Question: Where does the prefactor in the Lévêque limiting current come from?

I am plating silver from a dilute Ag⁺ solution onto a flat contact strip that lies in the floor of a microfluidic channel. The strip has length L along the flow, and the liquid shears over it at a constant wall shear rate s. I want the limiting current. Dimensional reasoning leads me to a mean mass-transfer coefficient k proportional to (sD²/L)^(1/3), where D is the diffusion coefficient of Ag⁺, but it cannot give me the number in front. How is that number derived, which premises enter, and what does the curvature of the real channel profile do to the result?

Answer

The result is

k = [3^(1/3) / (2Γ(4/3))] (sD²/L)^(1/3) = 0.8075 (sD²/L)^(1/3),

and the limiting current of a strip of width w is I = F w L k c₀, where F is the Faraday constant and c₀ the Ag⁺ concentration of the incoming solution. The derivation reduces the transport equation to an ordinary differential equation, reads the flux off at the wall and averages it over the strip.

1. Premises and conventions

Let x run along the flow, with x = 0 at the leading edge of the strip and x = L at its trailing edge. Let y be the distance from the channel floor into the liquid. Current is counted as a positive magnitude, and k is defined by

(mean molar flux of Ag⁺ into the strip) = k c₀.

The premises are these.

(a) The flow is steady and laminar, and nothing depends on the coordinate across the channel. Within the concentration layer the velocity is u = s y along x, with no component along y. This field satisfies continuity, because u does not depend on x.

(b) An inert supporting electrolyte is present in excess, so the migration flux of Ag⁺ is dropped. D is constant, and no reaction takes place in the liquid.

(c) The concentration c(x, y) is steady. The layer is thin compared with the distance from the leading edge, so diffusion along x is dropped against diffusion along y.

(d) The solution arrives with c = c₀ at x = 0 for every y > 0, and c → c₀ far from the floor.

(e) The strip is at its limiting current: c = 0 at y = 0 for 0 < x < L. The whole current comes from Ag⁺ + e⁻ → Ag, one electron per ion. The deposit stays thin enough to leave the flow unchanged.

2. The transport equation

The flux of Ag⁺ has the component u c along x, by (b) and (c), and the component −D ∂c/∂y along y. In the steady state its divergence is zero:

∂(s y c)/∂x − D ∂²c/∂y² = 0.

Since s y does not depend on x, this becomes

s y ∂c/∂x = D ∂²c/∂y².   (1)

3. Reduction to one variable

The trailing edge does not enter, because (1) carries information downstream. Equation (1) and the conditions (d) and (e) then keep their form when y is multiplied by a positive number λ and x by λ³. Try therefore a profile whose shape is the same at every x and whose thickness g(x) grows:

c = c₀ f(η),  η = y/g(x).

At fixed y, ∂η/∂x = −η g′/g. The derivatives are

∂c/∂x = −c₀ η (g′/g) f′,
∂²c/∂y² = c₀ f″/g².

Insert them into (1), with y = η g:

−s η² g′ f′ = D f″/g²,

or

f″ + (s g² g′/D) η² f′ = 0.

This is an equation in η alone if s g² g′/D is a constant. Any positive constant will do, since another choice rescales g and η together and leaves c unchanged. Take the constant to be 3. Then

d(g³)/dx = 3 g² g′ = 9D/s.

At x = 0 every y > 0 must correspond to η → ∞, so that the incoming concentration is met. This requires g(0) = 0, and therefore

g(x) = (9Dx/s)^(1/3).   (2)

The remaining problem is

f″ + 3η² f′ = 0,  f(0) = 0,  f(∞) = 1.   (3)

4. The concentration profile

Equation (3) is of first order in f′. Separation gives

f′(η) = A exp(−η³).

Integrate from the wall, where f = 0:

f(η) = A ∫₀^η exp(−t³) dt.

The condition at infinity fixes A. With v = t³, so that dt = (1/3) v^(−2/3) dv,

∫₀^∞ exp(−t³) dt = (1/3) ∫₀^∞ v^(−2/3) exp(−v) dv = (1/3) Γ(1/3) = Γ(4/3).

Hence A = 1/Γ(4/3), and

f(η) = [1/Γ(4/3)] ∫₀^η exp(−t³) dt.   (4)

Is this the solution, or merely a solution? Let W be the difference of two solutions with the same boundary values. Assume that W and its y-derivative decay fast enough for the following integrals to exist, and that ∫ y W² dy tends to zero at the leading edge. Multiply the equation for W by W and integrate over y. One integration by parts, whose boundary terms vanish, gives

(s/2) d/dx ∫₀^∞ y W² dy = −D ∫₀^∞ (∂W/∂y)² dy ≤ 0.

The integral on the left is never negative, starts at zero and cannot grow. It therefore stays zero, so W = 0. Within this class of functions the solution is unique.

5. Local flux

The molar flux into the strip is D ∂c/∂y at y = 0. Since ∂η/∂y = 1/g and f′(0) = 1/Γ(4/3),

flux(x) = D c₀ / [Γ(4/3) g(x)].

Dividing by c₀ and inserting (2) gives the local coefficient:

k_loc(x) = [D/Γ(4/3)] (s/(9Dx))^(1/3)
= [1/(9^(1/3) Γ(4/3))] (sD²/x)^(1/3)
= 0.5384 (sD²/x)^(1/3).   (5)

The coefficient falls as x^(−1/3), because the layer thickens as x^(1/3).

The plot below shows the profile (4), which is the same at every x when drawn against η, together with its tangent at the wall, capped at the bulk value c/c₀ = 1. The tangent reaches the bulk value at η = Γ(4/3) = 0.893, while the profile itself bends away and approaches it more gradually. The local flux is therefore that of a linear profile across a layer of thickness Γ(4/3) g(x), which is how Γ(4/3) enters the denominator of (5).

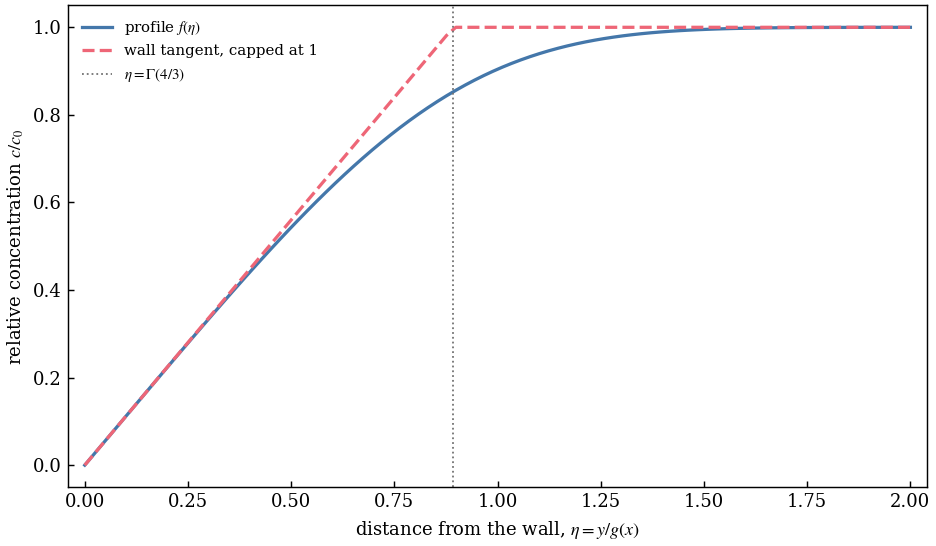

6. Mean over the strip

The local flux diverges at the leading edge, but its integral is finite:

∫₀^L x^(−1/3) dx = (3/2) L^(2/3).

Dividing by L turns the factor x^(−1/3) of (5) into (3/2) L^(−1/3). The mean coefficient is thus 3/2 times the local coefficient at the trailing edge:

k = (3/2) [1/(9^(1/3) Γ(4/3))] (sD²/L)^(1/3).

Because (3/2)/9^(1/3) = 3^(1/3)/2,

k = [3^(1/3)/(2Γ(4/3))] (sD²/L)^(1/3) = 0.8075 (sD²/L)^(1/3).   (6)

Each mole of Ag⁺ reduced carries the charge F, and the strip has the area wL. The limiting current is

I = F w L k c₀.   (7)

Three consequences follow.

• I grows as s^(1/3). Doubling the current takes eight times the shear rate.

• I grows as L^(2/3) at fixed width. A strip eight times as long draws four times the current.

• The part of the strip from 0 to x draws the fraction (x/L)^(2/3) of the current. The first eighth of the length receives one quarter of the silver.

7. A check by mass balance

The silver taken up by the strip must be missing from the liquid that leaves it. Per unit width, the missing flow at x = L is

M = ∫₀^∞ s y (c₀ − c) dy = s c₀ g² ∫₀^∞ η (1 − f) dη,  with g = g(L).

Integrate by parts; the boundary terms vanish:

∫₀^∞ η (1 − f) dη = (1/2) ∫₀^∞ η² f′ dη = [1/(2Γ(4/3))] ∫₀^∞ η² exp(−η³) dη = 1/(6Γ(4/3)).

From (2), s g² = 9DL/g. So

M = (3/2) D L c₀ / [Γ(4/3) g(L)].

This equals L k c₀ with k from (6). The wall flux and the depletion of the outgoing liquid give the same prefactor.

8. What the channel profile changes

Let the channel have height H and mean velocity U. For steady pressure-driven flow of a Newtonian liquid between parallel no-slip plates, the second derivative of u is constant and u vanishes at y = 0 and y = H. So u is proportional to y(H − y). Since the average of t(1 − t) over 0 < t < 1 is 1/6,

u = 6U (y/H)(1 − y/H) = s y (1 − y/H),  s = 6U/H.   (8)

The linear law of premise (a) is the first term. To find the effect of the second, replace s y in (1) by (8) and expand to first order in ε = g(x)/H:

c/c₀ = f(η) + ε φ(η).

Here ε grows as x^(1/3), so dε/dx = ε/(3x), and ∂η/∂x = −η/(3x). Therefore

∂(c/c₀)/∂x = [−η f′ + ε(φ − η φ′)]/(3x).

Insert this, multiply by g²/D and use s g³/(3Dx) = 3:

3η(1 − εη)[−η f′ + ε(φ − η φ′)] = f″ + ε φ″.

The terms without ε reproduce (3). The terms linear in ε give

φ″ + 3η² φ′ − 3η φ = 3η³ f′,  φ(0) = 0,  φ(∞) = 0.   (9)

The solution is

φ = −(1/5) [η² f′ + η(1 − f)].   (10)

To verify it, let the operator on the left of (9) act on the two terms in the bracket, using f″ = −3η² f′:

• On η² f′ it gives (2 − 15η³) f′.
• On η(1 − f) it gives −2f′.

The sum is −15η³ f′, and the factor −1/5 turns it into 3η³ f′, as required. Both boundary conditions hold. There is no second solution: the difference of two would solve the homogeneous equation and vanish at η = 0, hence be a multiple of η, and a nonzero multiple does not vanish at infinity.

At the wall, the derivative of η² f′ is zero and that of η(1 − f) is 1. So φ′(0) = −1/5, and the local coefficient becomes

k_loc(x) = (D/g) [1/Γ(4/3) − ε/5] = D/(Γ(4/3) g) − D/(5H).

The correction does not depend on x, so the mean shifts by the same amount:

k_channel = k − D/(5H), to first order in g/H.   (11)

The sign is as expected from (8): the parabola lies below its tangent at the wall, so less fresh solution passes through the layer.

The upper wall must also stay outside the layer. For t ≥ η one has 1 ≤ t²/η², so from (4)

1 − f(η) ≤ [1/Γ(4/3)] ∫_η^∞ (t²/η²) exp(−t³) dt = exp(−η³)/(3η² Γ(4/3)).

With η = H/g(L) this bounds the relative depletion that the solution (4) would give at the height of the upper wall.

9. How thin the layer is along the strip

Premise (c) asks for g(x) to be small compared with x. By (2), g(x)/x = (9D/(s x²))^(1/3), which grows toward the leading edge and reaches 1 at

ℓ = (9D/s)^(1/2).

For a strip longer than ℓ, the stretch from 0 to ℓ draws the fraction (ℓ/L)^(2/3) = g(L)/L of the current computed here. This fraction measures how much of the result comes from the region where g(x) exceeds x. It is a share of the current, not the error of the current.

10. Numerical illustration: a silver contact strip in a microfluidic channel

Take these conditions:

channel height H = 200 µm
mean velocity U = 50 mm/s
strip length along the flow L = 500 µm
strip width w = 2 mm
Ag⁺ concentration c₀ = 10 mol/m³
diffusion coefficient D = 1.5 × 10⁻⁹ m²/s (an assumed parameter of the model)

The currents below are therefore those of the model.

The wall shear rate from (8) is s = 6U/H = 1500 s⁻¹.

The layer scale at the trailing edge from (2) is g(L) = 16.5 µm. This gives g(L)/L = 0.033 and H/g(L) = 12.1. The leading stretch of section 9 has the length ℓ = 3.0 µm. With this value of H/g(L), the factor exp(−η³) in the bound of section 8 puts the upper wall outside the layer.

The mean mass-transfer coefficient from (6) is

k = 0.8075 (sD²/L)^(1/3) = 153 µm/s.

The mean limiting current density is

F k c₀ = 14.7 mA/cm²,

and (7) gives the limiting current

I = F w L k c₀ = 147 µA.

The curvature of the channel profile lowers k by D/(5H) = 1.50 µm/s, which is 0.98 percent of k. With this first-order correction the limiting current is 146 µA.